\section*{Majorana's formula: an arbitrary spin from one two-level calculation}

A spin $I$ has $2I+1$ Zeeman levels, and a time-dependent magnetic field moves population among them. The problems below show that one number fixes all the transition probabilities: the probability that a spin $1/2$ with the same gyromagnetic ratio is flipped by the same field.

\paragraph{Premises and conventions.}
The spin $I$ is a positive integer or half-integer. Its operators are dimensionless, with $[I_x,I_y]=iI_z$ and cyclic permutations. The states $|m\rangle$, $m=I,I-1,\dots,-I$, are the eigenstates of $I_z$, and matrices list them in this order. With $I_\pm=I_x\pm iI_y$, their phases are fixed by
\begin{equation}\label{eq:ladder}
I_\pm|m\rangle=\sqrt{(I\mp m)(I\pm m+1)}\;|m\pm1\rangle .
\end{equation}
The Hamiltonian is linear in the spin:
\begin{equation}\label{eq:H}
H(t)=-\hbar\gamma\,\mathbf B(t)\cdot\mathbf I=\hbar\,\mathbf w(t)\cdot\mathbf I,
\qquad \mathbf w=-\gamma\mathbf B .
\end{equation}
The gyromagnetic ratio $\gamma$ is constant. The field $\mathbf B(t)$ is classical and prescribed, piecewise continuous in time, and otherwise arbitrary in size and direction. There is no relaxation and no coupling to states outside the multiplet. At each instant the levels of \eqref{eq:H} are equally spaced, by $\hbar|\mathbf w|$.

The spin is prepared in $|m\rangle$ at time zero, and $I_z$ is measured at time $t$ along the same fixed $z$ axis. The propagator $U_I$ and the transition probabilities are defined by
\begin{equation}\label{eq:prop}
i\hbar\,\dot U_I=HU_I,\qquad U_I(0)=1,\qquad
P_{m\to m'}=|\langle m'|U_I(t)|m\rangle|^2 .
\end{equation}

\subsection*{Problem 1. The spin-1/2 propagator}

Show that in any field $\mathbf B(t)$ the propagator of a spin $1/2$ is a product of three rotations, and relate the middle angle to the flip probability $p$.

\paragraph{Solution.}
For spin $1/2$ we have $\mathbf I=\boldsymbol\sigma/2$, where $\boldsymbol\sigma$ denotes the Pauli matrices. Write the state that starts as spin up in the form $a|{\uparrow}\rangle+b|{\downarrow}\rangle$. With $w_\pm=w_x\pm iw_y$, the Schr\"odinger equation reads
\begin{equation}\label{eq:ab}
i\dot a=\tfrac12(w_za+w_-b),\qquad
i\dot b=\tfrac12(w_+a-w_zb),
\end{equation}
with $a(0)=1$ and $b(0)=0$. The Hamiltonian is Hermitian, so $|a|^2+|b|^2=1$. Complex conjugation of \eqref{eq:ab} shows that the pair $(-b^*,a^*)$ obeys the same equations. This pair starts as $(0,1)$, so it is the second column of the propagator:
\begin{equation}\label{eq:u}
u\equiv U_{1/2}=\begin{pmatrix}a&-b^*\\ b&a^*\end{pmatrix}.
\end{equation}
The flip probability is therefore the same in both directions. Define an angle $\beta$ between $0$ and $\pi$ by
\begin{equation}\label{eq:p}
p=|b|^2=\sin^2(\beta/2),
\end{equation}
and abbreviate $c=\cos(\beta/2)$, $s=\sin(\beta/2)$. The phases of $a$ and $b$ can be expressed by two real angles $\alpha$ and $\chi$, through $a=c\,e^{-i(\alpha+\chi)/2}$ and $b=s\,e^{i(\alpha-\chi)/2}$; for a vanishing amplitude any phase serves. Multiplying out the matrices then confirms that
\begin{equation}\label{eq:euler}
u=e^{-i\alpha\sigma_z/2}\,e^{-i\beta\sigma_y/2}\,e^{-i\chi\sigma_z/2},
\qquad
e^{-i\beta\sigma_y/2}=\begin{pmatrix}c&-s\\ s&c\end{pmatrix}.
\end{equation}
The whole history of the field is thus condensed into three angles.

\subsection*{Problem 2. Building spin $I$ from spins 1/2}

Take $n=2I$ auxiliary spins $1/2$ with total spin $\mathbf S=\frac12\sum_{j=1}^n\boldsymbol\sigma^{(j)}$. Find $2I+1$ states on which $\mathbf S$ has the same matrices as $\mathbf I$.

\paragraph{Solution.}
A product state of the auxiliary spins is a string of $n$ arrows, each up or down, like an $n$-bit word. There are $\binom nk$ strings with $k$ down arrows, and different strings are orthonormal. Their normalized symmetric sum is
\begin{equation}\label{eq:sym}
|n,k\rangle=\binom nk^{-1/2}\sum_{\text{strings with $k$ down}}|\text{string}\rangle,
\qquad k=0,\dots,n .
\end{equation}
Each string in the sum has $S_z=(n-k)/2-k/2=I-k$.

The lowering operator $S_-$ turns one up arrow down and sums over the choice of arrow. A given string with $k+1$ down arrows is reached from $k+1$ different strings with $k$ down arrows. Allowing for the two normalization factors,
\begin{equation}\label{eq:lower}
S_-|n,k\rangle=(k+1)\sqrt{\frac{\binom n{k+1}}{\binom nk}}\;|n,k+1\rangle
=\sqrt{(n-k)(k+1)}\;|n,k+1\rangle .
\end{equation}
Likewise, a string with $k-1$ down arrows is reached by $S_+$ from $n-k+1$ strings, which gives
\begin{equation}\label{eq:raise}
S_+|n,k\rangle=\sqrt{k(n-k+1)}\;|n,k-1\rangle .
\end{equation}
Put $k=I-m$, so that $n-k=I+m$. The coefficients in \eqref{eq:lower} and \eqref{eq:raise} become those of \eqref{eq:ladder}. Hence $\mathbf S$ maps the space spanned by the $n+1$ symmetric states into itself and acts there as $\mathbf I$ does, with
\begin{equation}\label{eq:ident}
|m\rangle\;\longleftrightarrow\;|n,k\rangle,\qquad n=2I,\qquad k=I-m .
\end{equation}
These matrices determine the evolution \eqref{eq:prop}, so the correspondence holds whatever the physical spin is made of.

\subsection*{Problem 3. Majorana's formula}

Express $U_I$ through the three angles of Problem 1, and find $P_{m\to m'}$.

\paragraph{Solution.}
Let each auxiliary spin evolve with the same $\mathbf w(t)$, that is, with the same field and the same $\gamma$ as the spin $I$. The joint propagator is the tensor product $W=u\otimes\dots\otimes u$ of $n$ factors. In its time derivative the product rule gives one term for each spin:
\begin{equation}\label{eq:W}
i\dot W=\sum_{j=1}^n\tfrac12\,\mathbf w\cdot\boldsymbol\sigma^{(j)}\,W
=\mathbf w\cdot\mathbf S\,W,\qquad W(0)=1 .
\end{equation}
By Problem 2, a symmetric state stays symmetric under this equation, and on the symmetric states \eqref{eq:W} coincides with \eqref{eq:prop}. A linear differential equation with a given initial value has a unique solution, so $W$ restricted to the symmetric states is $U_I$.

Now insert \eqref{eq:euler} into each factor of $W$. Operators of different spins commute, so the product of $n$ factors $e^{-i\beta\sigma_y/2}$, one for each spin, is $e^{-i\beta S_y}$. The rotations about $z$ combine in the same way. Therefore
\begin{equation}\label{eq:UI}
U_I=e^{-i\alpha I_z}\,e^{-i\beta I_y}\,e^{-i\chi I_z},
\end{equation}
with the same three angles for every $I$. Define Wigner's rotation matrix by
\begin{equation}\label{eq:ddef}
d^I_{m'm}(\beta)=\langle m'|e^{-i\beta I_y}|m\rangle .
\end{equation}
It is real, because $-iI_y=(I_--I_+)/2$ is a real matrix. The outer rotations in \eqref{eq:UI} multiply it by the phase $e^{-i(m'\alpha+m\chi)}$, which drops out of the squared modulus. The result is Majorana's formula:
\begin{equation}\label{eq:majorana}
P_{m\to m'}=\bigl|d^I_{m'm}(\beta)\bigr|^2,\qquad \sin^2(\beta/2)=p .
\end{equation}
The derivation placed no condition on the strength of the field or on its rate of change. Two field histories with the same $p$ give the same transition probabilities for every spin $I$.

\subsection*{Problem 4. The rotation matrix by counting}

Find $d^I_{m'm}(\beta)$ as a finite sum in $c$ and $s$.

\paragraph{Solution.}
Put $k=I-m$ and $k'=I-m'$. According to \eqref{eq:euler}, the rotation about $y$ sends $|{\uparrow}\rangle$ to $c|{\uparrow}\rangle+s|{\downarrow}\rangle$ and $|{\downarrow}\rangle$ to $-s|{\uparrow}\rangle+c|{\downarrow}\rangle$. Mark each final down arrow by a factor $x$. One initial string with $k$ down arrows then produces the polynomial
\begin{equation}\label{eq:G}
G_k(x)=(c+sx)^{n-k}(-s+cx)^k=\sum_{k'=0}^n g_{k'k}\,x^{k'} .
\end{equation}
The coefficient $g_{k'k}$ is the sum of the amplitudes from that string to all strings with $k'$ down arrows. Each of the $\binom nk$ initial strings contributes the same sum. With the normalization factors of \eqref{eq:sym} for the initial and the final state,
\begin{equation}\label{eq:dg}
d^I_{m'm}(\beta)=\sqrt{\frac{\binom nk}{\binom n{k'}}}\;g_{k'k} .
\end{equation}
To extract the coefficient, let $r$ of the $k$ down arrows turn up, each with amplitude $-s$. Then $k'-k+r$ of the $n-k$ up arrows must turn down, each with amplitude $s$. Every remaining arrow contributes $c$. Counting the choices gives
\begin{equation}\label{eq:sum}
g_{k'k}=\sum_r(-1)^r\binom kr\binom{n-k}{k'-k+r}\,
c^{\,n-k'+k-2r}\,s^{\,k'-k+2r},
\end{equation}
where $r$ runs from $\max(0,k-k')$ to $\min(k,n-k')$. With $c=\sqrt{1-p}$ and $s=\sqrt p$, equations \eqref{eq:majorana}, \eqref{eq:dg} and \eqref{eq:sum} give every transition probability in terms of $p$.

\subsection*{Problem 5. Binomial populations, inversion and mean spin}

(a) Find the populations that arise from $m=I$. (b) Find the final state for any $m$ when $p=1$. (c) Find the mean of $I_z$ for any $m$ and $p$.

\paragraph{Solution.}
(a) For $k=0$ the sum \eqref{eq:sum} has the single term $r=0$, so $g_{k'0}=\binom n{k'}c^{n-k'}s^{k'}$. Inserting this in \eqref{eq:dg} and squaring,
\begin{equation}\label{eq:binom}
P_{I\to I-k'}=\binom{2I}{k'}\,p^{k'}(1-p)^{2I-k'},\qquad k'=0,\dots,2I .
\end{equation}
This is the binomial distribution: the initial state is the single string with all arrows up, and each of its $2I$ spins flips independently with probability $p$. The number of steps $k'$ has mean $2Ip$ and variance $2Ip(1-p)$. The opposite end of the ladder is reached with probability
\begin{equation}\label{eq:end}
P_{I\to-I}=p^{2I}.
\end{equation}

(b) For $p=1$ we have $c=0$ and $s=1$, so $G_k(x)=(-1)^kx^{n-k}$. The final index is $k'=n-k$, which means $m'=-m$, and the square root in \eqref{eq:dg} equals one. A field history that inverts a spin $1/2$ therefore takes every $|m\rangle$ to $|-m\rangle$, up to a phase.

(c) The commutation relations give
\begin{equation}\label{eq:rot}
e^{i\beta I_y}I_z\,e^{-i\beta I_y}=I_z\cos\beta-I_x\sin\beta ,
\end{equation}
since both sides obey $d^2X/d\beta^2=-X$ with value $I_z$ and slope $-I_x$ at $\beta=0$. The rotations about $z$ in \eqref{eq:UI} commute with $I_z$, and $I_x$ has zero mean in $|m\rangle$. With $\cos\beta=1-2p$,
\begin{equation}\label{eq:mean}
\langle I_z\rangle=\sum_{m'}m'P_{m\to m'}=m(1-2p).
\end{equation}
For $m\ne0$, the ratio $\langle I_z\rangle/m$ thus determines $p$, and with it all the transition probabilities.

\subsection*{Problem 6. A four-level example}

A model dopant nucleus in a semiconductor has an assumed spin $I=3/2$ and is assumed to obey \eqref{eq:H}, with no quadrupole term. Find all its transition probabilities. For which $p<1$ is the initial state $m=1/2$ emptied?

\paragraph{Solution.}
Here $n=3$. Write $q=1-p$. The probabilities from $m=3/2$ are given by \eqref{eq:binom}. For $m=1/2$, that is $k=1$, expand \eqref{eq:G}:
\begin{equation}\label{eq:G1}
G_1(x)=-c^2s+(c^3-2cs^2)\,x+(2c^2s-s^3)\,x^2+cs^2x^3 .
\end{equation}
By \eqref{eq:dg}, the squared coefficients are to be multiplied by $3,1,1,3$. The polynomials $G_2$ and $G_3$ have the coefficients of $G_1$ and $G_0$ in reverse order, apart from signs. With columns for the initial state and rows for the final state,
\begin{equation}\label{eq:four}
P=\begin{pmatrix}
q^3&3pq^2&3p^2q&p^3\\
3pq^2&q(1-3p)^2&p(2-3p)^2&3p^2q\\
3p^2q&p(2-3p)^2&q(1-3p)^2&3pq^2\\
p^3&3p^2q&3pq^2&q^3
\end{pmatrix}.
\end{equation}
The probability of remaining in $m=1/2$ vanishes at $p=1/3$, where the second column is $(4/9,\,0,\,1/3,\,2/9)$. The zero comes from interference: in \eqref{eq:G1} the amplitude $c^3$ for flipping no arrow cancels the amplitude $-2cs^2$ for flipping one arrow each way.

\subsection*{Problem 7. A rotating rf field}

Find $p$ for a static field along $z$ and a radio-frequency (rf) field that rotates in the $xy$ plane from time zero:
\begin{equation}\label{eq:field}
\mathbf B(t)=(B_1\cos\omega t,\;B_1\sin\omega t,\;B_0),\qquad B_1\ne0 .
\end{equation}
Positive $\omega$ means rotation from $x$ towards $y$.

\paragraph{Solution.}
Define the signed frequencies $\omega_0=-\gamma B_0$ and $\omega_1=-\gamma B_1$, and the detuning $\Delta=\omega_0-\omega$. In \eqref{eq:ab} we then have $w_z=\omega_0$ and $w_\pm=\omega_1e^{\pm i\omega t}$. The substitution $a=e^{-i\omega t/2}\tilde a$, $b=e^{i\omega t/2}\tilde b$ removes the time dependence of the coefficients:
\begin{equation}\label{eq:frame}
i\frac{d}{dt}\begin{pmatrix}\tilde a\\ \tilde b\end{pmatrix}
=\tfrac12(\Delta\,\sigma_z+\omega_1\sigma_x)\begin{pmatrix}\tilde a\\ \tilde b\end{pmatrix}.
\end{equation}
The square of $\Delta\,\sigma_z+\omega_1\sigma_x$ is $\Omega^2$ times the unit matrix, where $\Omega=\sqrt{\Delta^2+\omega_1^2}$. The exponential series that solves \eqref{eq:frame} therefore splits into a cosine and a sine:
\begin{equation}\label{eq:absol}
\tilde a=\cos\frac{\Omega t}2-i\frac\Delta\Omega\sin\frac{\Omega t}2,\qquad
\tilde b=-i\frac{\omega_1}\Omega\sin\frac{\Omega t}2 .
\end{equation}
Since $|b|=|\tilde b|$, we obtain Rabi's formula
\begin{equation}\label{eq:rabi}
p=\frac{\omega_1^2}{\Omega^2}\sin^2\frac{\Omega t}2 .
\end{equation}
At resonance, $\Delta=0$, the flip probability first reaches one at $t_\pi=\pi/|\omega_1|$. By Problem 5(b), a pulse of this length inverts a spin of any size.

\subsection*{Problem 8. The $F=4$ level of $^{133}$Cs under rf drive}

Model the nine states of the $F=4$ level of $^{133}$Cs as a closed multiplet that obeys \eqref{eq:H}, with the total angular momentum $\mathbf F$ in place of $\mathbf I$ and an assumed ratio $\gamma/2\pi=-3.5$ MHz/mT. All frequencies, times and populations below belong to this model. The field is \eqref{eq:field}, with $B_0=0.02$ mT and $B_1=0.001$ mT. Find the resonance frequency, the inversion time and the final populations in four cases:
\begin{itemize}
\item[A:] start in $m=4$, resonant pulse of length $t_\pi/3$;
\item[B:] start in $m=4$, resonant pulse of length $t_\pi/2$;
\item[C:] start in $m=4$, pulse of length $t_\pi$ with $\Delta/2\pi=1.5$ kHz;
\item[D:] start in $m=0$, same pulse as in B.
\end{itemize}

\paragraph{Solution.}
Because the model's $\gamma$ is negative, $\omega_0$ and $\omega_1$ are positive, and the resonant field rotates from $x$ towards $y$. The resonance frequency is $\omega_0/2\pi=70$ kHz. The drive strength is $\omega_1/2\pi=3.50$ kHz, which gives $t_\pi=0.143$ ms.

Equation \eqref{eq:rabi} yields $p=1/4$ in case A, $p=1/2$ in cases B and D, and $p=0.8288$ in case C. For A, B and C the populations follow from \eqref{eq:binom} with $2F=8$:
\begin{equation}\label{eq:cs}
P_{4\to m'}=\binom8{4-m'}\,p^{4-m'}(1-p)^{4+m'} .
\end{equation}
In case D we have $k=4$ and $c=s=1/\sqrt2$, so \eqref{eq:G} becomes $G_4(x)=(x^2-1)^4/16$. Odd powers of $x$ are absent, and the states with odd $m'$ are empty at the end of the pulse. For $k'=2j$, equation \eqref{eq:dg} gives
\begin{equation}\label{eq:cs0}
P_{0\to4-2j}=\frac1{2^8}\,\frac{\binom84}{\binom8{2j}}\binom4j^2,\qquad j=0,\dots,4 .
\end{equation}
The table lists the populations, rounded to four decimals, and the mean from \eqref{eq:mean}.

\begin{center}
\begin{tabular}{rcccc}
\hline
$m'$ & A & B & C & D\\
\hline
$4$ & 0.1001 & 0.0039 & 0 & 0.2734\\
$3$ & 0.2670 & 0.0312 & 0 & 0\\
$2$ & 0.3115 & 0.1094 & 0.0005 & 0.1562\\
$1$ & 0.2076 & 0.2188 & 0.0047 & 0\\
$0$ & 0.0865 & 0.2734 & 0.0284 & 0.1406\\
$-1$ & 0.0231 & 0.2188 & 0.1099 & 0\\
$-2$ & 0.0038 & 0.1094 & 0.2660 & 0.1562\\
$-3$ & 0.0004 & 0.0312 & 0.3679 & 0\\
$-4$ & 0 & 0.0039 & 0.2226 & 0.2734\\
\hline
$\langle F_z\rangle$ & 2 & 0 & $-2.63$ & 0\\
\hline
\end{tabular}
\end{center}

Cases B and D have the same mean, but B peaks at $m'=0$ and D at $m'=\pm4$. In case C the detuning leaves more population in $m'=-3$ than in $m'=-4$.

\subsection*{Problem 9. Tolerances for inverting the $F=4$ level}

The model atom of Problem 8 starts in $m=4$ and is driven for the nominal time $t_\pi$. Consider three errors, one at a time.
(a) Find the full width at half maximum of the central peak of $P_{4\to-4}$ as a function of drive frequency, and compare it with that of $p$.
(b) At resonance, what relative error in $B_1$ keeps $P_{4\to-4}$ at or above $P_0=0.99$?
(c) A term $\hbar\omega_qF_z^2$ added to \eqref{eq:H} makes the level spacing unequal. Find a bound on $\omega_q$ that keeps every probability within $\eta=0.01$ of Majorana's formula.

\paragraph{Solution.}
(a) Put $\delta=\Delta/\omega_1$. Equations \eqref{eq:rabi} and \eqref{eq:end} give
\begin{equation}\label{eq:line}
p(\delta)=\frac{\sin^2\bigl(\frac\pi2\sqrt{1+\delta^2}\bigr)}{1+\delta^2},\qquad
P_{4\to-4}=p(\delta)^8 .
\end{equation}
Both are even in $\delta$ and fall monotonically from one to zero as $\delta$ goes from $0$ to $\sqrt3$, so each passes through $1/2$ once in this interval. Solving numerically, $p=1/2$ at $\delta=0.799$ and $p^8=1/2$ at $\delta=0.293$. The full widths in drive frequency, $2\delta\,\omega_1/2\pi$, are 5.59 kHz for $p$ and 2.05 kHz for $P_{4\to-4}$. By \eqref{eq:mean}, the change in $\langle F_z\rangle$ is $-8p$ and has the first of these widths. The resonance in the population of $m'=-4$ is narrower by a factor of 2.73.

Compared with the spin-1/2 flip probability $p$, the inversion probability $P_{4\to-4}=p^8$ falls much faster with detuning, as the figure shows for fixed $\omega_1/2\pi=3.50$ kHz and $t_\pi=0.143$ ms. Both curves start from one at resonance and are even in $\Delta$, so only $\Delta\ge0$ is drawn. The vertical lines mark the half widths, 1.03 kHz for $P_{4\to-4}$ and 2.80 kHz for $p$.

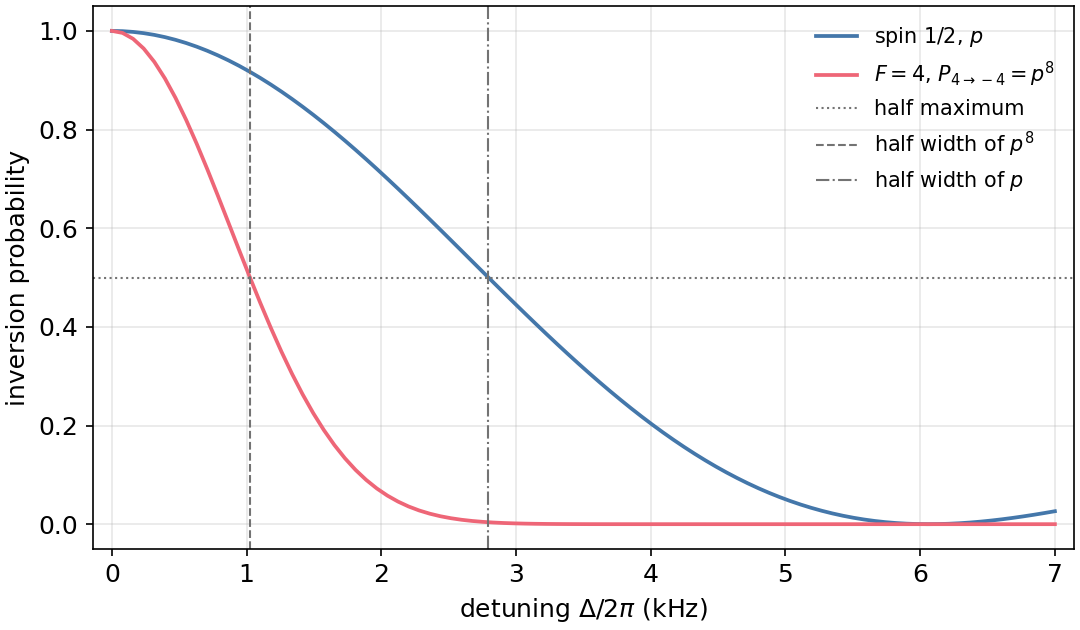

(b) Replace $B_1$ by $(1+\epsilon)B_1$, with $|\epsilon|<1$, and keep the pulse length. Then \eqref{eq:rabi} gives $p=\cos^2(\pi\epsilon/2)$, so $P_{4\to-4}=\cos^{16}(\pi\epsilon/2)$. The requirement becomes
\begin{equation}\label{eq:amp}
|\epsilon|\le\frac2\pi\arccos\bigl(P_0^{1/16}\bigr),
\end{equation}
which allows an error of 2.26\,\%. For a spin $1/2$ the exponent $1/16$ is replaced by $1/2$, and the same requirement allows 6.38\,\%.

(c) Subtracting a constant from the Hamiltonian changes no probability, so take the added term as $\hbar\omega_q(F_z^2-8)$. The eigenvalues of $F_z^2$ lie between 0 and 16, so $F_z^2-8$ has operator norm 8. Let $U$ be the propagator without the term and $U'$ the propagator with it. Their Schr\"odinger equations give
\begin{equation}\label{eq:diff}
\frac{d}{dt}\bigl(U^\dagger U'\bigr)=-i\omega_q\,U^\dagger(F_z^2-8)\,U' .
\end{equation}
Unitary factors preserve the norm, so integration yields $\|U'-U\|\le8|\omega_q|t$. No transition amplitude changes by more than this amount. For two amplitudes $A$ and $A'$ of modulus at most one, $\bigl||A'|^2-|A|^2\bigr|\le2|A'-A|$. Hence, for any field history and any pair of states,
\begin{equation}\label{eq:bound}
|P'_{m\to m'}-P_{m\to m'}|\le16\,|\omega_q|\,t .
\end{equation}
A sufficient condition is $|\omega_q|\le\eta/(16t_\pi)$, or $|\omega_q|/2\pi\le0.696$ Hz. None of the pulses of Problem 8 is longer than $t_\pi$, so under this condition all the tabulated $F=4$ populations hold to within 0.01.